# Simultaneous charge sweet spot of an always-on exchange-only qubit

Three electrons in a row of three quantum dots can store a qubit in their joint spin state. In the always-on mode, both nearest-neighbour exchanges $J_1$ and $J_2$ stay on while the qubit idles, so a change in either one can alter the qubit frequency. The derivation below shows that aligning the three dot energies removes the first-order effect of dot-energy shifts on both exchanges at once, for any two weak tunnel couplings.

## 1. Model and conventions

The device is an idling $^{28}$Si triple dot, described by these premises:

- Each dot has one spatial state. Orbital and valley excitations are left out.
- The magnetic field is uniform, and no hyperfine or spin-orbit term is included. The Zeeman energy is then a constant at fixed total $S^z$ and is dropped.
- The dots form an open chain 1–2–3 holding three electrons in total.
- Double occupation costs the same energy $U>0$ in every dot. There is no repulsion between electrons in different dots.

With dot energies $v_1,v_2,v_3$ and real tunnel couplings $t_1,t_2$, the Hamiltonian is $H=H_0+T$, where

$$
H_0=\sum_{k=1}^{3}\left(v_k n_k+U n_{k\uparrow}n_{k\downarrow}\right),
$$

$$
T=-\sum_{i=1}^{2}t_i\sum_{\sigma}\left(c^\dagger_{i\sigma}c_{i+1,\sigma}+c^\dagger_{i+1,\sigma}c_{i\sigma}\right).
$$

Here $n_{k\sigma}=c^\dagger_{k\sigma}c_{k\sigma}$ and $n_k=n_{k\uparrow}+n_{k\downarrow}$. The two detunings are

$$
e_1=v_1-v_2,\qquad e_2=v_2-v_3 .
$$

Spin operators are dimensionless, so each electron has spin $1/2$. The exchanges $J_i$ are energies.

The qubit uses the charge configuration $(1,1,1)$, with one electron per dot. Its energy without hopping is $E_0=v_1+v_2+v_3$ for every spin arrangement. The hopping is weak: $|t_1|$ and $|t_2|$ are small compared with the energy needed to reach any other charge configuration. In particular, $|e_1|$, $|e_2|$ and $|e_1+e_2|$ are all less than $U$.

## 2. What one hop costs

One hop from $(1,1,1)$ empties one dot and doubly occupies a neighbour. The four possible results are:

| Hop | Configuration reached | Energy above $E_0$ |
|---|---|---|
| 2 to 1 | $(2,0,1)$ | $U+e_1$ |
| 1 to 2 | $(0,2,1)$ | $U-e_1$ |
| 3 to 2 | $(1,2,0)$ | $U+e_2$ |
| 2 to 3 | $(1,0,2)$ | $U-e_2$ |

For example, moving an electron from dot 2 to dot 1 changes the dot-energy sum by $v_1-v_2=e_1$ and adds one on-site repulsion $U$. With no intersite repulsion, the spectator electron does not change this cost.

Let $P$ project onto the $(1,1,1)$ states. One hop leaves this space, so $PTP=0$. Second-order degenerate perturbation theory gives

$$
H_{\rm eff}=E_0P-\sum_m\frac{PT|m\rangle\langle m|TP}{E_m-E_0},
$$

where $m$ runs over the states in the table, with all their spin arrangements.

The second hop must restore one electron per dot. From $(2,0,1)$, this requires a return from dot 1 to dot 2. A hop from dot 3 to dot 2 would instead produce $(2,1,0)$. The other three configurations behave in the same way: the second hop must reverse the first on the same bond. The two bonds therefore contribute separately at second order.

## 3. The exchange on one bond

Take the bond between dots 1 and 2. Its singlet and doubly occupied states are

$$
|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}|0\rangle,
\qquad
|D_k\rangle=c^\dagger_{k\uparrow}c^\dagger_{k\downarrow}|0\rangle .
$$

Moving the electron in dot 2 to dot 1 turns the first term of $|S\rangle$ into $|D_1\rangle/\sqrt2$. The second term becomes $-c^\dagger_{1\downarrow}c^\dagger_{1\uparrow}|0\rangle/\sqrt2$. Exchanging the two creation operators changes its sign, so it also equals $|D_1\rangle/\sqrt2$. The two terms add to $\sqrt2|D_1\rangle$. The reverse transfer gives $\sqrt2|D_2\rangle$ by the same steps. Hence, for the hopping term $T_1$ on this bond,

$$
T_1|S\rangle=-\sqrt2\,t_1\left(|D_1\rangle+|D_2\rangle\right).
$$

The triplet with both spins up cannot hop, because the Pauli principle forbids two equal spins in one spatial state. Hopping conserves total spin and is invariant under spin rotations, so the other two triplet states cannot hop either.

The second-order energy shift of the singlet is therefore

$$
\Delta E_S=-\frac{2t_1^2}{U+e_1}-\frac{2t_1^2}{U-e_1}
=-\frac{4t_1^2U}{U^2-e_1^2},
$$

while the triplets do not shift. The singlet projector for two spins is $\frac14-\mathbf S_1\cdot\mathbf S_2$. The same calculation applies to the second bond, because $T_2$ is bilinear in fermion operators and passes the spectator's creation operator without a sign change. Thus

$$
H_{\rm eff}=E_0+\sum_{i=1}^{2}J_i\left(\mathbf S_i\cdot\mathbf S_{i+1}-\frac14\right),
$$

$$
\boxed{J_i=\frac{4t_i^2U}{U^2-e_i^2}}
$$

A positive $J_i$ places the singlet of that pair below its triplets.

## 4. Both exchanges have the same sweet spot

At fixed tunnel couplings, differentiation gives

$$
\frac{\partial J_i}{\partial e_i}
=\frac{8t_i^2Ue_i}{(U^2-e_i^2)^2}.
$$

The chain rule converts this into the response to the three dot energies:

$$
\nabla_vJ_1=\frac{\partial J_1}{\partial e_1}(1,-1,0),
\qquad
\nabla_vJ_2=\frac{\partial J_2}{\partial e_2}(0,1,-1).
$$

For nonzero $t_1$ and $t_2$, and detunings smaller than $U$ in magnitude, both gradients vanish if and only if

$$
\boxed{e_1=e_2=0,\qquad\text{or}\qquad v_1=v_2=v_3.}
$$

This condition does not contain $t_1$ or $t_2$. The couplings can therefore be unequal, and they can be changed to set

$$
J_i(0)=\frac{4t_i^2}{U}
$$

without moving the sweet spot, provided the dot energies stay aligned.

The same result holds in terms of gate voltages. If a small gate-voltage disturbance changes the dot energies but leaves the tunnel couplings and $U$ fixed, the chain rule contains the vanishing factors $\partial J_i/\partial v_k$. The exchanges then have no first-order response, whatever the lever arms are.

Tunnel-coupling noise is different. At the sweet spot, a small change $\delta t_i$ gives

$$
\frac{\delta J_i}{J_i}=\frac{2\,\delta t_i}{t_i}
$$

to first order. Aligning the dot energies does not remove this response.

## 5. From two exchanges to one qubit frequency

Consider the three spin states with total $S^z=1/2$. One combination belongs to total spin $3/2$. The other two have total spin $1/2$ and form the qubit.

In this two-dimensional qubit space, the singlet projectors of the two bonds project onto

$$
|a\rangle=\frac{|\uparrow\downarrow\uparrow\rangle-|\downarrow\uparrow\uparrow\rangle}{\sqrt2},
\qquad
|b\rangle=\frac{|\uparrow\uparrow\downarrow\rangle-|\uparrow\downarrow\uparrow\rangle}{\sqrt2}.
$$

Their overlap is $\langle a|b\rangle=-1/2$. The effective Hamiltonian is $E_0-G$, with

$$
G=J_1|a\rangle\langle a|+J_2|b\rangle\langle b| .
$$

Two traces determine the separation of its eigenvalues:

$$
\operatorname{tr}G=J_1+J_2,
\qquad
\operatorname{tr}G^2=J_1^2+J_2^2+\frac12J_1J_2 .
$$

For a two-by-two Hermitian matrix, the squared eigenvalue separation is $2\operatorname{tr}G^2-(\operatorname{tr}G)^2$. The qubit splitting $W$ is therefore

$$
W=\sqrt{J_1^2+J_2^2-J_1J_2},
\qquad f=\frac{W}{h}.
$$

The expression under the root equals $(J_1-J_2/2)^2+3J_2^2/4$, so it is positive when both exchanges are on. Thus $W$ is differentiable there, and

$$
\frac{\partial W}{\partial v_k}
=\frac{2J_1-J_2}{2W}\frac{\partial J_1}{\partial v_k}
+\frac{2J_2-J_1}{2W}\frac{\partial J_2}{\partial v_k}=0
$$

at the sweet spot for every dot $k$. Each exchange is separately insensitive, so no cancellation between the two terms is needed.

The leading response is quadratic. Expanding the exchange formula gives

$$
J_i(e_i)=J_i(0)\left(1+\frac{e_i^2}{U^2}+\cdots\right).
$$

Substitution into $W$ yields

$$
\delta W=
\frac{(2J_1-J_2)J_1e_1^2+(2J_2-J_1)J_2e_2^2}{2WU^2}+\cdots,
$$

where $J_1$, $J_2$ and $W$ on the right are evaluated at $e_1=e_2=0$.

## 6. A symmetry check beyond second order

The formula for $J_i$ is second order in hopping. A particle-hole symmetry shows that the first-order insensitivity of the qubit splitting does not depend on stopping there.

Define a unitary transformation $C$ by

$$
C c_{k\sigma}C^{-1}=(-1)^k c^\dagger_{k\sigma}.
$$

It has three effects:

1. **Hopping is unchanged.** Neighbouring dots have opposite signs $(-1)^k$. This sign cancels the one produced by reordering the two fermion operators, and each hopping term becomes its Hermitian conjugate.
2. **Occupations are reversed.** Each $n_{k\sigma}$ becomes $1-n_{k\sigma}$. Three electrons in the six available spin states become three electrons again.
3. **Total spin is unchanged.** The transformation maps $(S^x,S^y,S^z)$ to $(-S^x,S^y,-S^z)$, which is a rotation by $\pi$ about the $y$ axis.

For total electron number $N$, the on-site terms transform as

$$
\sum_k v_kn_k\ \longrightarrow\ 2\sum_kv_k-\sum_kv_kn_k,
$$

$$
U\sum_k n_{k\uparrow}n_{k\downarrow}\ \longrightarrow\
U\sum_k n_{k\uparrow}n_{k\downarrow}+U(3-N).
$$

The last term vanishes at $N=3$. Consequently,

$$
C H(v)C^{-1}=H(-v)+2\sum_kv_k .
$$

Order the energies within the spin-$1/2$ sector, counting one spin projection. Rotational symmetry gives both projections the same energies, so

$$
E_n(v)=E_n(-v)+2\sum_kv_k .
$$

The added term is common to all levels and cancels from their differences. In particular,

$$
W(v)=W(-v).
$$

For weak hopping with both bonds on, the two qubit levels are separated from each other by a nonzero $W$, and from the doubly occupied states by an energy near $U$. They are therefore differentiable at $v=0$. The gradient of an even differentiable function vanishes at the origin, so $\nabla_vW=0$ to all orders in the hopping. A common offset of the dot energies adds the same energy to every three-electron state, which extends the result to the whole line $v_1=v_2=v_3$.

The symmetry also has a direct charge interpretation. Differentiating the relation for $E_n$ at $v=0$ gives $\partial E_n/\partial v_k=1$. By the Hellmann–Feynman theorem, this derivative is the mean occupation $\langle n_k\rangle$. Both qubit states therefore have a mean charge of one electron in every dot, and, to first order, a small dot-energy shift moves their energies equally.

## 7. Numerical illustration: an idling $^{28}$Si triple dot

Take a model $^{28}$Si triple dot with an assumed on-site repulsion $U=$ 2 meV and assumed, deliberately unequal tunnel couplings $t_1=$ 0.015 meV and $t_2=$ 0.010 meV. The results belong to this model.

With all dot energies aligned, the idle exchanges are

- $J_1/h=4t_1^2/(Uh)=$ 109 MHz
- $J_2/h=4t_2^2/(Uh)=$ 48.4 MHz

The resulting qubit frequency is $f=$ 94.425 MHz. As a check, the full Hamiltonian can be diagonalised at $S^z=1/2$. Two up electrons occupy two of the three dots and one down electron occupies one dot, giving $3\times3=9$ basis states. The two lowest levels give 94.402 MHz.

Now raise the energy of the middle dot by $\delta=$ 0.01 meV, keeping the other two dot energies and both tunnel couplings fixed. Starting from the sweet spot, the detunings become $e_1=-\delta$ and $e_2=\delta$. Both exchanges increase by the same factor $U^2/(U^2-\delta^2)$, so

$$
\delta f=f\,\frac{\delta^2}{U^2-\delta^2}.
$$

For comparison, apply the same disturbance to an idle point with $e_1=$ 0.5 meV and $e_2=0$. There the detunings become $e_1-\delta$ and $\delta$, and the frequency falls. The accumulated phase error over an idle time $\tau=$ 1000 ns is $2\pi|\delta f|\tau$.

| Idle point | Size of frequency shift, from $J_i$ | Size of frequency shift, nine-state model | Phase error, from $J_i$ |
|---|---:|---:|---:|
| Aligned dots | 2.36 kHz | 2.36 kHz | 0.0148 rad |
| Detuned first bond | 278 kHz | 278 kHz | 1.75 rad |

For this disturbance, the exchange formula gives a frequency shift 118 times larger at the detuned idle point than at the simultaneous sweet spot. Both exchanges remain on in each case.

The plot below shows the qubit frequency from the exchange formula as the middle-dot shift $\delta$ varies, with $U=$ 2 meV, $t_1=$ 0.015 meV and $t_2=$ 0.010 meV held fixed. For aligned dots the curve is flat at its minimum, $\delta=0$. With the first bond initially detuned by 0.5 meV, it crosses $\delta=0$ with a clear downward slope.

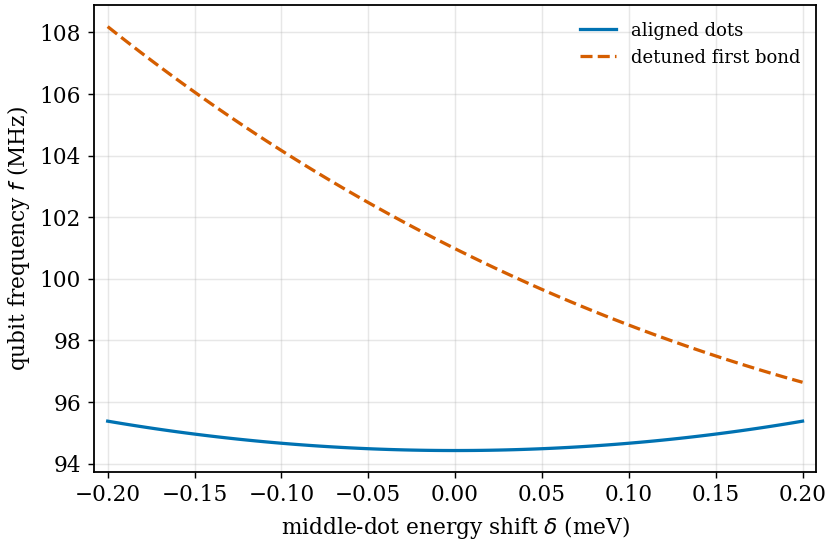

